# Appendix: The equal-step assumption in the size distribution of oxygen chains

## Premises and the uniform result

Let $X_n$ be a chain of $n$ oxygen atoms in silicon and $c_n$ its number density. The single interstitial atom counts as $n=1$. Four premises define the model:

1. Every step $X_n + X_1 \rightleftharpoons X_{n+1}$ is in equilibrium.
2. The species are dilute, so mass action holds: $c_{n+1} = K_n c_n c_1$, where $K_n$ has the dimension of a volume.
3. Chain length has no upper bound.
4. The total density of oxygen atoms, $c=\sum_n n c_n$, is fixed.

Repeated use of mass action gives

$$c_n = c_1^{\,n}\prod_{j=1}^{n-1}K_j .$$

The assumption examined here enters at this product. If all $K_j$ equal one constant $K$, the product is $K^{n-1}$ and the distribution is geometric, $c_n = c_1 x^{n-1}$ with $x = Kc_1$. For $0<x<1$ the sums over $n$ give the atom density and the density $N=\sum_n c_n$ of all species, monomers included:

$$c=\frac{c_1}{(1-x)^2},\qquad N=\frac{c_1}{1-x}.$$

The number-average size is $m=c/N=1/(1-x)$. Inserting $x=1-1/m$ into $Kc=x/(1-x)^2$ gives $m^2-m=Kc$, whose positive root is

$$m_0=\frac{1+\sqrt{1+4Kc}}{2}.$$

The subscript 0 marks the uniform case. Because $x<1$, the monomer density stays below $1/K$. For $Kc\to\infty$ the size grows as $\sqrt{Kc}$.

## A first step that differs

The first step joins two single atoms, whereas each later step extends an existing chain. The simplest departure from uniformity therefore gives the first step its own constant,

$$K_1=sK,\qquad K_n=K\ \text{ for } n\ge 2,\qquad s>0 .$$

Every species with $n\ge2$ contains the first step once, so its density acquires one factor $s$: $c_n=s\,c_1x^{n-1}$ for $n\ge2$. The monomer term has no such factor. Summation gives

$$Kc=\frac{x}{(1-x)^2}\bigl[1+(s-1)\,x(2-x)\bigr],\qquad
KN=\frac{x}{1-x}\bigl[1+(s-1)\,x\bigr].$$

The first expression is a power series in $x$ with positive coefficients. It rises from zero without bound as $x$ goes from 0 to 1, so each $c$ fixes one value of $x$. The bound $c_1<1/K$ thus survives. The mean size becomes

$$m=\frac{1}{1-x}\;\frac{1+(s-1)\,x(2-x)}{1+(s-1)\,x}.$$

## The first correction at fixed oxygen content

Write $\delta=\ln s$, so that $s-1=\delta$ to first order. Two contributions arise.

**Direct part.** At fixed $x$, the last formula changes $\ln m$ by

$$\delta\,[x(2-x)-x]=\delta\,x(1-x).$$

For $\delta>0$ this part is positive: at fixed monomer density every $c_n$ with $n\ge2$ grows by the factor $s$, so monomers make up a smaller share of the species.

**Part from conservation.** The monomer density must adjust to keep $c$ fixed. Setting the first-order change of $\ln(Kc)$ to zero gives

$$\frac{1+x}{x(1-x)}\,\Delta x+\delta\,x(2-x)=0,
\qquad
\Delta x=-\delta\,\frac{x^2(1-x)(2-x)}{1+x}.$$

Since $\ln m_0=-\ln(1-x)$, this shift changes $\ln m$ by $\Delta x/(1-x)=-\delta\,x^2(2-x)/(1+x)$. For $\delta>0$ this part is negative: a lower monomer density makes the distribution fall faster with length.

The sum of both parts, with $x=1-1/m_0$, is

$$\frac{\Delta m}{m_0}=\delta\,\frac{x(1-2x)}{1+x}
=A_1\delta,\qquad
A_1=\frac{(m_0-1)(2-m_0)}{m_0(2m_0-1)} .$$

The correction changes sign at $m_0=2$, that is, at $Kc=2$. Below this point a stronger first bond raises the mean size. Above it, a stronger first bond lowers the mean size, because the added chains compete for the same atoms.

For long chains $A_1\to-1/2$. The full expressions agree with this limit: as $x\to1$ at fixed $s$, $m^2/(Kc)\to1/s$, hence

$$m\to\sqrt{Kc/s}.$$

The square-root growth survives, and its prefactor changes by $s^{-1/2}$.

## First step against later steps

A common shift of all $\ln K_n$ by $\delta$ is a change of $K$. Differentiating $m^2-m=Kc$ gives the relative change of size $A_{\rm all}\delta$ with

$$A_{\rm all}=\frac{m_0-1}{2m_0-1}.$$

First-order changes add, so a shift of all steps except the first has the coefficient

$$A_{\rm later}=A_{\rm all}-A_1=\frac{2(m_0-1)^2}{m_0(2m_0-1)} .$$

This is positive for every $m_0>1$. Stronger later bonds therefore lengthen the chains at any oxygen content, while a stronger first bond does so below $m_0=2$ and has the opposite effect above it.

$Kc$ is the only parameter on which the coefficients $A_1$ and $A_{\rm later}$ depend, and both are plotted against it. At small $Kc$ the first step has the larger coefficient, but $A_1$ passes through a low maximum and turns negative at the marked value, whereas $A_{\rm later}$ keeps rising.

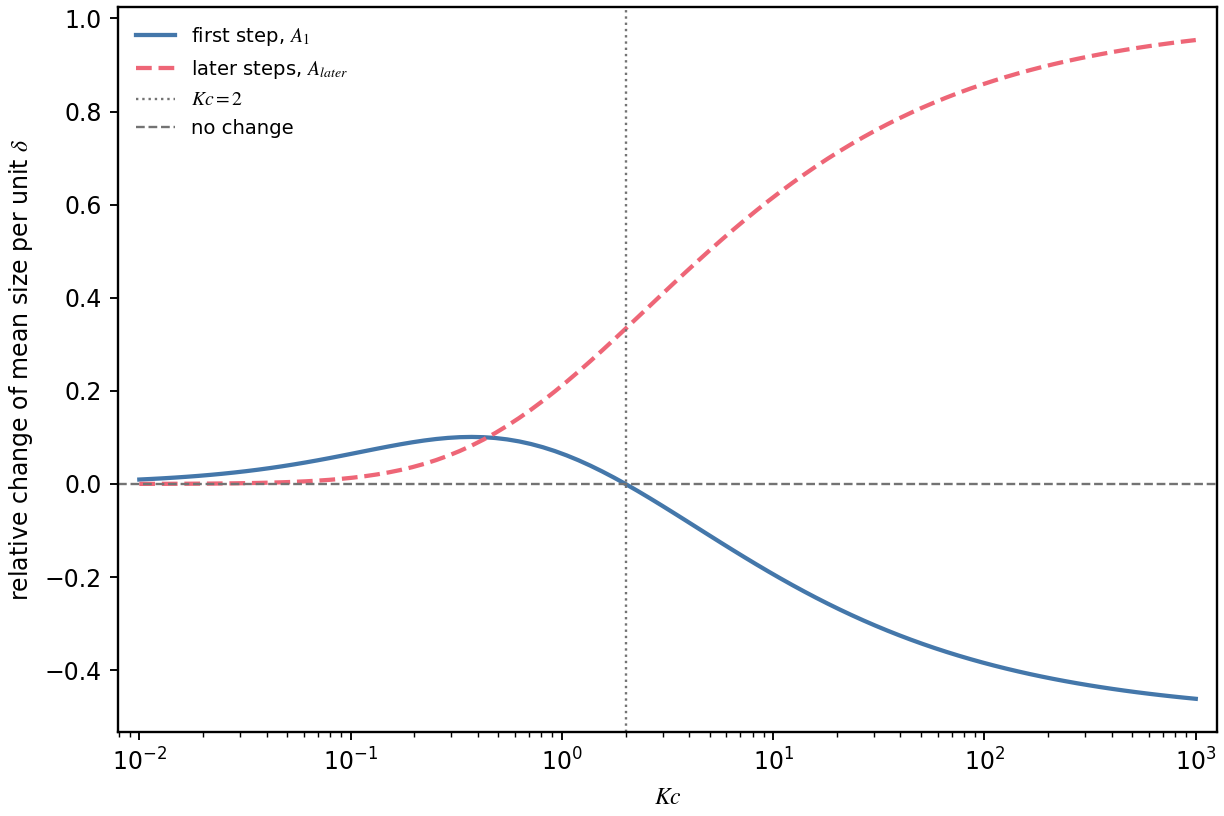

## Size of the correction at 450 °C

Consider a model of oxygen chains in Czochralski silicon at 450 °C. The total oxygen density is assumed to be 10¹⁸ cm$^{-3}$, and the uniform step constant is assumed to be $K=$ 2 × 10⁻¹⁷ cm$^3$. Then $Kc=$ 20.0, and the uniform formula gives $m_0=$ 5.00. The monomer density is 4.00 × 10¹⁶ cm$^{-3}$, below the bound $1/K=$ 5.00 × 10¹⁶ cm$^{-3}$.

Let the binding energy of a step be positive when joining releases energy. The first bond is assumed to be stronger than each later one by $\Delta E=$ 20 meV, with equal prefactors in all step constants. Then

$$s=\exp\!\left(\frac{\Delta E}{k_{\rm B}T}\right),\qquad \delta=\frac{\Delta E}{k_{\rm B}T}.$$

With $k_{\rm B}T=$ 62.3 meV this gives $\delta=$ 0.321 and $s=$ 1.38. The coefficient is $A_1=$ −0.267, so the first correction to the mean size is −8.56 %. It lowers the size from 5.00 to 4.57.

Solving the full equation for $x$ at the same $c$ gives $m=$ 4.60. The first-order shift is thus larger in magnitude than the full shift by 5.7 %. The monomer density falls to 3.86 × 10¹⁶ cm$^{-3}$.

The same calculation for a first bond that is weaker by the same amount, and for one stronger by twice that amount, gives:

| $\Delta E$ (meV) | $\delta$ | $m$, first order | $m$, full |
|---:|---:|---:|---:|
| −20 | −0.321 | 5.43 | 5.45 |
| 20 | 0.321 | 4.57 | 4.60 |
| 40 | 0.642 | 4.14 | 4.24 |

In all three rows the full mean size lies above the first-order value. The first-order formula therefore understates the lengthening caused by the weaker first bond and overstates the shortening caused by the stronger ones.

For comparison, the coefficient for the later steps is $A_{\rm later}=$ 0.711. In this model, a given small energy shift shared by all later bonds changes the mean size by 2.67 times as much as the same shift of the first bond, and in the opposite direction. The mean size is thus more sensitive to the common value of the later steps than to the first step alone.